\section{The one-third power law of bias-temperature instability: a miscount and its repair}

The first of the two derivations below is wrong: it miscounts the hydrogen consumed by dimerisation. Both start from the same model.

\subsection{Model and conventions}

A constant gate stress, switched on at $t=0$, breaks hydrogen-passivated bonds at the interface between channel and gate dielectric. Of $N_0$ bonds per unit area, $N(t)$ are broken, and each broken bond has released one hydrogen atom. At $t=0$ no bond is broken and no hydrogen is free. The free atoms are confined to an interfacial layer of thickness $\delta$, where their volume density $H$ is uniform. With a field-dependent breaking constant $k_f$ and a repassivation constant $k_r$,
\begin{equation}
\frac{dN}{dt}=k_f\,(N_0-N)-k_r N H .
\label{eq:bond}
\end{equation}
The atoms pair by the reaction $\mathrm{H}+\mathrm{H}\to\mathrm{H_2}$. By convention, $k_2H^2$ is the number of these \emph{events} per unit volume and time. The number $M$ of molecules formed per unit area therefore obeys
\begin{equation}
\frac{dM}{dt}=k_2\,\delta\,H^2 .
\label{eq:mol}
\end{equation}
Four premises define the regime:
\begin{enumerate}
\item[(a)] few bonds are broken, $N\ll N_0$;
\item[(b)] breaking and repassivation are in quasi-equilibrium, $dN/dt\ll k_fN_0$;
\item[(c)] little of the released hydrogen remains atomic, $\delta H\ll N$;
\item[(d)] dimerisation is irreversible.
\end{enumerate}
Premises (a) and (b) reduce Eq.~\eqref{eq:bond} to
\begin{equation}
H=\frac{K}{N},\qquad K\equiv\frac{k_fN_0}{k_r}.
\label{eq:qe}
\end{equation}
We consider times at which $N^3$ far exceeds its value at the end of the initial transient that establishes (b) and (c), so that the rate laws can be integrated from $N=0$.

\subsection{The wrong attempt}

\emph{This argument and its result are wrong.} Since the layer stores little atomic hydrogen, the net rate of bond breaking equals the rate at which hydrogen is removed. Dimerisation proceeds at the rate $k_2\delta H^2$ per unit area, so
\begin{equation}
\frac{dN}{dt}=k_2\,\delta\,H^2 \qquad\text{(wrong)}.
\label{eq:faulty}
\end{equation}
Inserting Eq.~\eqref{eq:qe} gives $N^2\,dN/dt=k_2\delta K^2$, which integrates to
\begin{equation}
N_{\mathrm w}(t)=\left(3k_2\,\delta\,K^2\,t\right)^{1/3}\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}

\subsection{The symptom}

A dimensional check does not expose the error: $k_2\delta K^2t$ has the dimension of length to the power $-6$, so $N_{\mathrm w}$ is an areal density. A count of atoms does expose it. With $H=K/N_{\mathrm w}$, Eq.~\eqref{eq:mol} gives
\begin{equation}
M_{\mathrm w}(t)=\int_0^t\frac{k_2\delta K^2\,dt'}{\left(3k_2\delta K^2t'\right)^{2/3}}
=\left(3k_2\delta K^2t\right)^{1/3}=N_{\mathrm w}(t).
\label{eq:symptom}
\end{equation}
There is one molecule for every broken bond. The molecules thus contain $2N_{\mathrm w}$ atoms per unit area, while the interface has released $N_{\mathrm w}$. Half of the molecular hydrogen has no source, and any atoms still free would add to the excess.

\subsection{The faulty line}

The fault lies in Eq.~\eqref{eq:faulty}. Its left side counts atoms released and its right side counts dimerisation events, as though each event removed one atom. Each event removes two.

One may instead define a coefficient $k_2'=2k_2$ such that $k_2'H^2$ is the loss rate of atoms. Molecules then form at the rate $k_2'H^2/2$. In either convention the atom loss is twice the molecule gain, so no redefinition of $k_2$ makes Eqs.~\eqref{eq:mol} and \eqref{eq:faulty} hold together.

\subsection{The mended derivation}

The layer gains one atom per net broken bond and loses two per event:
\begin{equation}
\delta\,\frac{dH}{dt}=\frac{dN}{dt}-2k_2\,\delta\,H^2 .
\label{eq:balance}
\end{equation}
Together with Eq.~\eqref{eq:mol} and the initial condition, this gives the conservation law $N=\delta H+2M$. By Eq.~\eqref{eq:qe} the left side of Eq.~\eqref{eq:balance} equals $-(\delta H/N)\,dN/dt$, and premise (c) allows it to be dropped beside $dN/dt$. Hence
\begin{equation}
\frac{dN}{dt}=2k_2\,\delta\,H^2=\frac{2k_2\delta K^2}{N^2},
\label{eq:rate}
\end{equation}
and integration yields
\begin{equation}
\boxed{\,N(t)=\left[6k_2\,\delta\left(\frac{k_fN_0}{k_r}\right)^{2}t\right]^{1/3}}
\label{eq:right}
\end{equation}
Repeating the integral of Eq.~\eqref{eq:symptom} with this solution gives $M=N/2$, so every released atom is accounted for. The exponent is $1/3$ in both derivations: the slope of $\ln N$ against $\ln t$ cannot distinguish them.

\subsection{Where the one-third law ends}

To quantify premise (d), let molecules of density $C$ in the layer split at the rate $k_dC$ per unit volume. Let them also diffuse, with coefficient $D$, into an initially empty half-space on the gate side, the interface being reflecting. For $\delta\ll\sqrt{Dt}$ the layer is a plane source of net strength
\begin{equation}
J=\delta\left(k_2H^2-k_dC\right)=\frac12\frac{dN}{dt}.
\label{eq:flux}
\end{equation}
For $N\propto t^n$, the half-space Green function of the diffusion equation gives
\begin{equation}
C(t)=\int_0^t\frac{J(t')\,dt'}{\sqrt{\pi D\,(t-t')}}
=\frac{\Gamma(n+1)}{\Gamma(n+\frac12)}\,\frac{N}{2\sqrt{Dt}} .
\label{eq:surface}
\end{equation}
Along Eq.~\eqref{eq:right}, $n=1/3$ and $k_2\delta H^2=N/(6t)$, so the ratio of splitting to pairing is
\begin{equation}
\rho=\frac{k_dC}{k_2H^2}=\frac{3\,\Gamma(4/3)}{\Gamma(5/6)}\,k_d\,\delta\sqrt{\frac{t}{D}} .
\label{eq:rho}
\end{equation}
Premise (d) means $\rho\ll1$, a condition on early times.

At late times pairing and splitting balance, $k_2K^2/N^2=k_dC$. Equation~\eqref{eq:surface} then requires $N^3\propto t^{1/2}$, so that $n=1/6$ and, provided (a) still holds,
\begin{equation}
N(t)=\left[\frac{2\,\Gamma(2/3)}{\Gamma(7/6)}\,\frac{k_2}{k_d}\,K^2\sqrt{Dt}\right]^{1/3}.
\label{eq:sixth}
\end{equation}
The balance is self-consistent, because $J\propto t^{-5/6}$ falls faster than $k_2\delta H^2\propto t^{-1/3}$. The one-third law therefore precedes this diffusion-limited law, and the two asymptotes cross at
\begin{equation}
t_\times=\left[\frac{\Gamma(2/3)}{3\,\Gamma(7/6)}\right]^2\frac{D}{(k_d\delta)^2}.
\label{eq:cross}
\end{equation}

\subsection{Size of the error under high-field stress}

Define the lifetime $t_c$ as the stress time at which $N$ reaches a criterion $N_c$. Equations~\eqref{eq:wrong} and \eqref{eq:right} give
\begin{equation}
\frac{N_{\mathrm w}}{N}=2^{-1/3}=0.794,\qquad
t_c=\frac{N_c^3}{6k_2\delta K^2},\qquad
t_{c,\mathrm w}=2\,t_c .
\label{eq:error}
\end{equation}
The slip underestimates the damage by $20.6$\,\% and doubles the predicted lifetime. Raising the field shortens $t_c$ as $k_f^{-2}$ if it increases $k_f$ alone, and leaves both error factors unchanged.

For a model interface with fast hydrogen release, assume $N_0=2 \times 10^{13}$~cm$^{-2}$, $k_f=1$~s$^{-1}$, $k_r=2 \times 10^{-14}$~cm$^3$/s, $k_2=10^{-16}$~cm$^3$/s, $\delta=1$~nm, $k_d=0.02$~s$^{-1}$ and $D=10^{-12}$~cm$^2$/s. The results below belong to this model, for which $K=1.00 \times 10^{27}$~cm$^{-5}$.

\begin{center}
\begin{tabular}{cccc}
\hline
$t$ (s) & $N_{\mathrm w}$ (cm$^{-2}$), wrong & $2M_{\mathrm w}$ (cm$^{-2}$), wrong & $N=2M$ (cm$^{-2}$) \\
\hline
$10$ & $6.69 \times 10^{10}$ & $1.34 \times 10^{11}$ & $8.43 \times 10^{10}$ \\
$30$ & $9.65 \times 10^{10}$ & $1.93 \times 10^{11}$ & $1.22 \times 10^{11}$ \\
$100$ & $1.44 \times 10^{11}$ & $2.88 \times 10^{11}$ & $1.82 \times 10^{11}$ \\
\hline
\end{tabular}
\end{center}

For $N_c=2 \times 10^{11}$~cm$^{-2}$ the lifetime is $133$~s, whereas the wrong law promises $267$~s.

The premises can be checked from $t=10$~s to $t_c$. The ratios in (b) and (c) fall as $t^{-2/3}$ and are largest at the start, where $(dN/dt)/(k_fN_0)=1.4 \times 10^{-4}$ and $\delta H/N=0.014$. The ratios in (a) and (d) grow and are largest at the end, where $N/N_0=0.010$ and $\rho=0.055$. All four stay below a tenth, as does $\delta/\sqrt{Dt}$. The asymptotes cross much later, at $t_\times=5.9 \times 10^{4}$~s, where they give $N/N_0=0.076$.

The factor of two in the lifetime persists when the release is large enough to violate (a), provided repassivation still nearly balances breaking and (c) and (d) hold. Then $H=k_f(N_0-N)/(k_rN)$, and counting $\nu$ atoms per event gives
\begin{equation}
t_c=\frac{1}{\nu\,k_2\delta K^2}\int_0^{N_c}\frac{N^2\,dN}{(1-N/N_0)^2}.
\label{eq:depletion}
\end{equation}
The integral does not depend on $\nu$. For the model it yields $135$~s with the correct $\nu=2$ and $271$~s with the mistaken $\nu=1$: the interface reaches the failure criterion in half the time that the miscount predicts.

How does the miscount show in the growth of $N$, and does the interface fail before the one-third law ends? On logarithmic axes, with the model parameters above, the correct law, Eq.~\eqref{eq:right}, and the wrong one, Eq.~\eqref{eq:wrong}, are parallel lines that reach $N_c$ at $133$~s and $267$~s, so the error shifts the line and leaves its slope unchanged. The diffusion-limited $t^{1/6}$ asymptote, Eq.~\eqref{eq:sixth}, applies only at late times and crosses the correct line at $t_\times=5.9 \times 10^{4}$~s, long after failure.

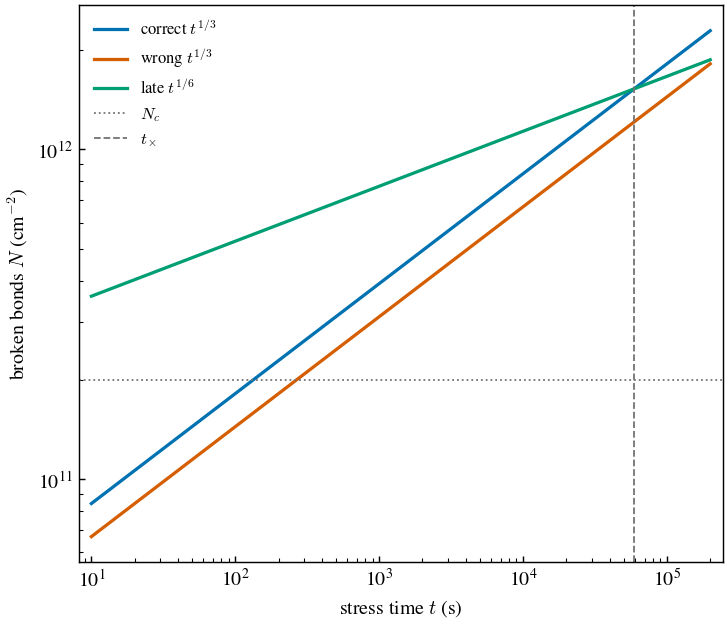

